# Periodic density under multilevel pulsing

## Model and statement

I follow the volume-averaged density $n(t)$ of one lumped fluorocarbon radical in a model C$_4$F$_8$ discharge for oxide etching. The power repeats with period $T$ and steps through $N$ levels, of which level $j$ lasts a time $t_j>0$. I assume that the radical is produced at a rate $S_j\ge 0$ per unit volume, constant within level $j$ and switching instantly with the power. I also assume that wall loss and pumping together remove it at a rate $gn$ per unit volume, with one constant $g>0$ for all levels. With $n_j=S_j/g$ the particle balance is

$$\frac{dn}{dt}=g\,(n_j-n),\qquad s_{j-1}<t<s_j. \tag{1}$$

Here $n_j$ is the steady density of level $j$, and the switching times are $s_0=0$ and $s_j=t_1+\dots+t_j$, so that $s_N=T$. The source is finite, so $n$ is continuous at each switch. I write $R_j=T-s_j$ for the time remaining in the period after level $j$ has ended. Thus $R_0=T$, $R_N=0$ and $R_{j-1}=R_j+t_j$.

I want to show that the periodic solution has, at the start of level 1, the density

$$n_*=\sum_{j=1}^{N}n_j\,\frac{\left(1-e^{-gt_j}\right)e^{-gR_j}}{1-e^{-gT}}, \tag{2}$$

and that its mean over a period is

$$\langle n\rangle=\frac1T\int_0^T n\,dt=\sum_{j=1}^{N}n_j\,\frac{t_j}{T}. \tag{3}$$

A reordering of the levels permutes the pairs $(n_j,t_j)$. It leaves the sum in (3) unchanged, while it acts on (2) through the $R_j$.

## Route 1: the fixed point of the one-period map

I start from an arbitrary density $x_0$ at $t=0$ and write $x_j=n(s_j)$. Within level $j$, equation (1) says that $(n-n_j)e^{gt}$ has zero derivative, so

$$n(t)=n_j+(x_{j-1}-n_j)\,e^{-g(t-s_{j-1})}. \tag{4}$$

Setting $t=s_j$ and $a_j=e^{-gt_j}$ gives the map across one level:

$$x_j=a_jx_{j-1}+(1-a_j)\,n_j. \tag{5}$$

I claim that after $k$ levels

$$x_k=e^{-gs_k}x_0+\sum_{j=1}^{k}n_j(1-a_j)\,e^{-g(s_k-s_j)}. \tag{6}$$

For $k=1$ this is (5). If it holds for $k$, multiplication by $a_{k+1}$ replaces $s_k$ by $s_{k+1}$ in every exponent, and the added term $(1-a_{k+1})n_{k+1}$ is the missing term $j=k+1$ of the sum. So (6) holds for all $k\le N$ by induction.

At $k=N$ the differences $s_N-s_j$ are the remaining times $R_j$, and the map across a whole period is

$$x_N=e^{-gT}x_0+B,\qquad B=\sum_{j=1}^{N}n_j\left(1-e^{-gt_j}\right)e^{-gR_j}. \tag{7}$$

The schedule repeats, so the solution is periodic if and only if $x_N=x_0$. Since $e^{-gT}\ne1$, this linear condition has the single root $x_0=B/(1-e^{-gT})$, which is (2).

Subtracting the fixed-point equation from (7) shows that each period multiplies the deviation from $n_*$ by $e^{-gT}$. After $p$ periods,

$$n(pT)-n_*=e^{-pgT}\,(x_0-n_*). \tag{8}$$

Every initial density therefore relaxes to the periodic solution, at a rate that does not depend on the schedule.

For the mean I integrate (4) over its level. Equation (5) gives $x_j-x_{j-1}=(1-a_j)(n_j-x_{j-1})$, and hence

$$\int_{s_{j-1}}^{s_j}n\,dt=n_jt_j+\frac{(x_{j-1}-n_j)(1-a_j)}{g}=n_jt_j-\frac{x_j-x_{j-1}}{g}. \tag{9}$$

When I sum over the levels, the last terms telescope to $-(x_N-x_0)/g$. This vanishes in the periodic state, and division by $T$ gives (3).

## Route 2: Fourier series and residues

Here I use neither the solution within a level nor the map. I define the periodic staircase $u(t)$, equal to $n_j$ in level $j$, so that the balance becomes $dn/dt+gn=gu$ for the whole period. I look for a continuous, $T$-periodic solution with a piecewise continuous derivative. My convention for the Fourier coefficients is

$$c_m=\frac1T\int_0^T n\,e^{-i\omega_mt}\,dt,\qquad u_m=\frac1T\int_0^T u\,e^{-i\omega_mt}\,dt,\qquad \omega_m=\frac{2\pi m}{T},$$

with $m$ any integer.

### The harmonics and the mean

I multiply the balance by $e^{-i\omega_mt}/T$ and integrate over a period. In the integration by parts, the boundary terms cancel at the inner switches by continuity and at the two ends by periodicity. What remains is $(g+i\omega_m)c_m=gu_m$, or

$$c_m=\frac{g}{g+i\omega_m}\,u_m. \tag{10}$$

At $m=0$ the factor is 1. So $\langle n\rangle=c_0=u_0=\sum_j n_jt_j/T$, which is (3).

For $m\ne0$ I integrate the staircase level by level. Because $e^{i\omega_mT}=1$, I can replace $e^{-i\omega_ms_j}$ by $e^{i\omega_mR_j}$, and I find

$$u_m=\frac{1}{i\omega_mT}\sum_{j=1}^{N}n_j\left(e^{i\omega_mR_{j-1}}-e^{i\omega_mR_j}\right). \tag{11}$$

Each bracket has modulus at most 2, and $|g+i\omega_m|\ge|\omega_m|$. Using also $\sum_{m>M}m^{-2}<1/M$ for a positive integer $M$, I obtain

$$|c_m|\le\frac{gT}{2\pi^2m^2}\sum_jn_j,\qquad \sum_{|m|>M}|c_m|\le\frac{gT}{\pi^2M}\sum_jn_j. \tag{12}$$

The series $\sum_m c_me^{i\omega_mt}$ thus converges uniformly to a continuous function. That function has the same coefficients as $n$, so it equals $n$ by the uniqueness theorem for Fourier series. I may therefore evaluate the series at the switching time $t=0$, where it gives $n_*=\sum_mc_m$. Inserting (10) and (11),

$$n_*=u_0+\sum_{j=1}^{N}n_j\left[F(R_{j-1})-F(R_j)\right],\qquad F(\tau)=\frac1T\sum_{m\ne0}\frac{g\,e^{i\omega_m\tau}}{i\omega_m\,(g+i\omega_m)}. \tag{13}$$

### Summing the series

I need $F(\tau)$ for $0\le\tau\le T$. For this I take the meromorphic function

$$h(z)=\frac{g}{z(z+g)}\,K(z),\qquad K(z)=\frac{e^{z\tau}}{e^{zT}-1},$$

and integrate it around the square centred on the origin with half-side $L=(2M+1)\pi/T$, taking $M$ large enough that $L>g$.

On the horizontal sides $z=\xi\pm iL$ and $e^{zT}=-e^{\xi T}$, so $|K|=e^{\xi\tau}/(e^{\xi T}+1)\le1$. On either vertical side $|K|\le1/(1-e^{-LT})$. Both bounds use $0\le\tau\le T$ and include the endpoints. The rational factor has modulus at most $g/[L(L-g)]$, and the perimeter is $8L$. The contour integral therefore tends to zero as $M\to\infty$, and by the residue theorem the residues of $h$ sum to zero.

There are three kinds of pole.

1. At $z=i\omega_m$ with $m\ne0$, the denominator of $K$ has a simple zero with derivative $T$. These residues are the terms of $F(\tau)$.

2. At $z=-g$ there is a simple pole with residue $e^{-g\tau}/(1-e^{-gT})$.

3. At $z=0$ there is a double pole. Expanding each factor gives $h=(Tz^2)^{-1}\left[1+z\left(\tau-1/g-T/2\right)+O(z^2)\right]$, so the residue is $\tau/T-1/(gT)-1/2$.

Setting the total to zero, I have

$$F(\tau)=\frac12+\frac{1}{gT}-\frac{\tau}{T}-\frac{e^{-g\tau}}{1-e^{-gT}}. \tag{14}$$

The constants drop out of the differences in (13). With $R_{j-1}=R_j+t_j$,

$$F(R_{j-1})-F(R_j)=-\frac{t_j}{T}+\frac{\left(1-e^{-gt_j}\right)e^{-gR_j}}{1-e^{-gT}}.$$

The terms $-n_jt_j/T$ add up to $-u_0$ and cancel the first term of (13). The remainder is (2).

## Weights and a high–low schedule

I can write (2) as $n_*=\sum_jw_jn_j$ with

$$w_j=\frac{e^{-gR_j}-e^{-gR_{j-1}}}{1-e^{-gT}}.$$

The weights are positive and their sum telescopes to 1, so $n_*$ lies between the smallest and the largest $n_j$. At fixed fractions $t_j/T$, the limit $gT\to0$ gives $w_j\to t_j/T$ and $n_*\to\langle n\rangle$. The opposite limit $gT\to\infty$ gives $n_*\to n_N$, the steady density of the last level.

For a high level H followed by a low level L, equations (2) and (5) give the starting density and the rise during the high level:

$$n_*=\frac{n_H(1-a_H)a_L+n_L(1-a_L)}{1-a_Ha_L},\qquad x_1-n_*=(n_H-n_L)\,\frac{(1-a_H)(1-a_L)}{1-a_Ha_L}.$$

I take powers $P_H$ = 1500 W for $t_H$ = 1 ms and $P_L$ = 300 W for $t_L$ = 3 ms. For the model radical I assume $g$ = 500 s$^{-1}$ and a source $S_j=\kappa P_j$ with an assumed $\kappa$ = 4 × 10¹² cm$^{-3}$ J$^{-1}$. All densities below belong to this model.

The steady densities are $n_H$ = 1.20 × 10¹³ cm$^{-3}$ and $n_L$ = 2.40 × 10¹² cm$^{-3}$, and $gT$ = 2. The periodic density starts at 3.375 × 10¹² cm$^{-3}$, rises to 6.77 × 10¹² cm$^{-3}$ and has the mean 4.80 × 10¹² cm$^{-3}$. Summing the $c_m$ directly up to $|m|$ = 400 gives a starting density of 3.377 × 10¹² cm$^{-3}$. The difference, 2.4 × 10⁹ cm$^{-3}$, lies within the bound of 7.3 × 10⁹ cm$^{-3}$ from (12).

Exchanging two levels in a two-level cycle is a shift of the time origin. To change the waveform by reordering, I add a third level O with the power off, so that $n_O=0$, lasting $t_O$ = 2 ms. The table gives densities in cm$^{-3}$, with each mean found by numerical integration of (4).

| Order | Start | End of first level | End of second level | Mean |
|---|---|---|---|---|
| H, L, O | 1.13 × 10¹² | 5.41 × 10¹² | 3.07 × 10¹² | 3.20 × 10¹² |
| H, O, L | 2.37 × 10¹² | 6.16 × 10¹² | 2.27 × 10¹² | 3.20 × 10¹² |

Both means agree with (3). Moving the low level to the end changes its remaining time from $t_O$ to zero, which raises the starting density by $n_L(1-a_L)(1-a_O)/(1-e^{-gT})$ = 1.24 × 10¹² cm$^{-3}$. By (4) the density is monotonic within each level, so its extremes fall on switching times. In both orders the peak comes at the end of the high level, and it is higher for H, O, L.

The two orders trace different waveforms about the same mean of 3.20 × 10¹² cm$^{-3}$ in the plot, which follows the periodic density (4) through one period at fixed $T$ = 6 ms and $g$ = 500 s$^{-1}$. For H, O, L the density starts and peaks higher, but it drops below the curve for H, L, O during its off level and then stays close to $n_L$ until the period ends.

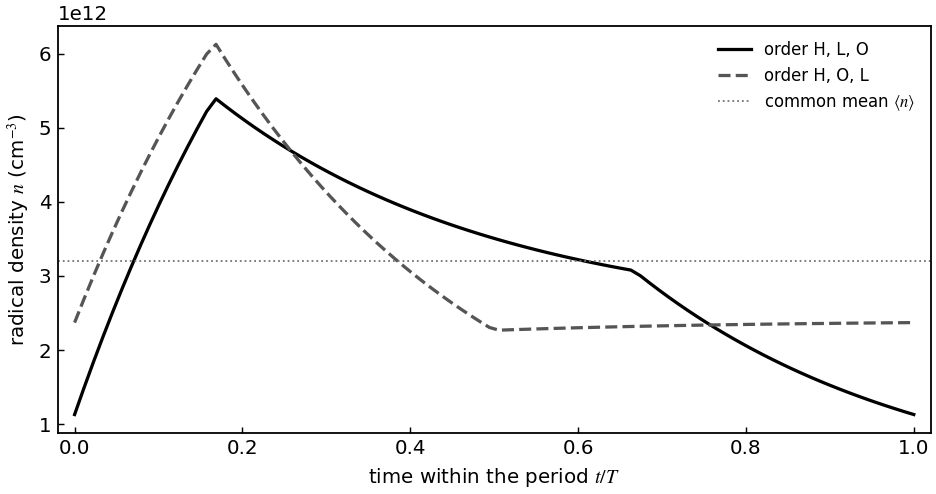

## What each route assumes

### Shared premises

Both routes take a strictly repeating schedule, a continuous density and a source that is prescribed independently of $n$ and of the preceding levels. That last premise lets me carry each pair $(n_j,t_j)$ unchanged through a reordering. Neither derivation uses the proportionality of source and power.

Both routes need a balance that is linear in $n$: it makes the map (5) affine, and it separates the harmonics in (10). If I add a second-order loss $-k_2n^2$ with $k_2>0$ to (1) and average over a period, any periodic solution obeys $\langle n\rangle=u_0-(k_2/g)\langle n^2\rangle$. Its mean then lies below (3) unless $n$ vanishes identically.

### Route 1

This route needs constant coefficients within each level, for (4). It does not presuppose a periodic state. Existence and uniqueness follow from $e^{-gT}\ne1$, and attraction follows from $g>0$ through (8).

The equality of $g$ across levels enters twice, when products of the $a_j$ merge into $e^{-gR_j}$ and $e^{-gT}$, and when (9) telescopes. If level $j$ has its own loss rate $g_j>0$, equations (5) and (9) still hold with $g_j$ in place of $g$, $a_j=e^{-g_jt_j}$ and $n_j=S_j/g_j$. The same induction gives

$$n_*=\frac{\sum_jn_j(1-a_j)\prod_{k>j}a_k}{1-\prod_ka_k},\qquad \langle n\rangle=\sum_jn_j\frac{t_j}{T}-\frac1T\sum_j\frac{x_j-x_{j-1}}{g_j}, \tag{15}$$

where an empty product is 1.

To see that the mean can now depend on order, I give the off level an assumed loss rate $g_O$ = 250 s$^{-1}$ and keep $g$ in the other two. The changes $x_j-x_{j-1}$ sum to zero over the period, so (15) reduces to

$$\langle n\rangle=\sum_jn_j\frac{t_j}{T}+\frac{x_{\rm in}}{T}\left(1-e^{-g_Ot_O}\right)\left(\frac1{g_O}-\frac1g\right),$$

with $x_{\rm in}$ the density on entering the off level. The mean is 3.62 × 10¹² cm$^{-3}$ for H, L, O and takes the larger value 4.04 × 10¹² cm$^{-3}$ for H, O, L. The premise of a common $g$ therefore cannot be dropped from the statement of order independence.

### Route 2

This route presupposes a periodic solution and determines it uniquely through (10). It does not establish that the solution attracts. 

It needs one $g$ over the whole period. For a periodic loss rate with Fourier coefficients $\hat g_m$ and a source with coefficients $\hat S_m$, equation (10) is replaced by

$$i\omega_mc_m+\sum_l\hat g_{m-l}\,c_l=\hat S_m,$$

and the equation for $m=0$ ties the mean to the other harmonics.

The staircase shape first enters the oscillating harmonics at (11), so it is a premise of the closed form (2). Equation (10) holds for any piecewise continuous periodic source $S(t)=gu(t)$. With constant $g$, a source that ramps between its levels therefore still gives $\langle n\rangle=\langle S\rangle/g$.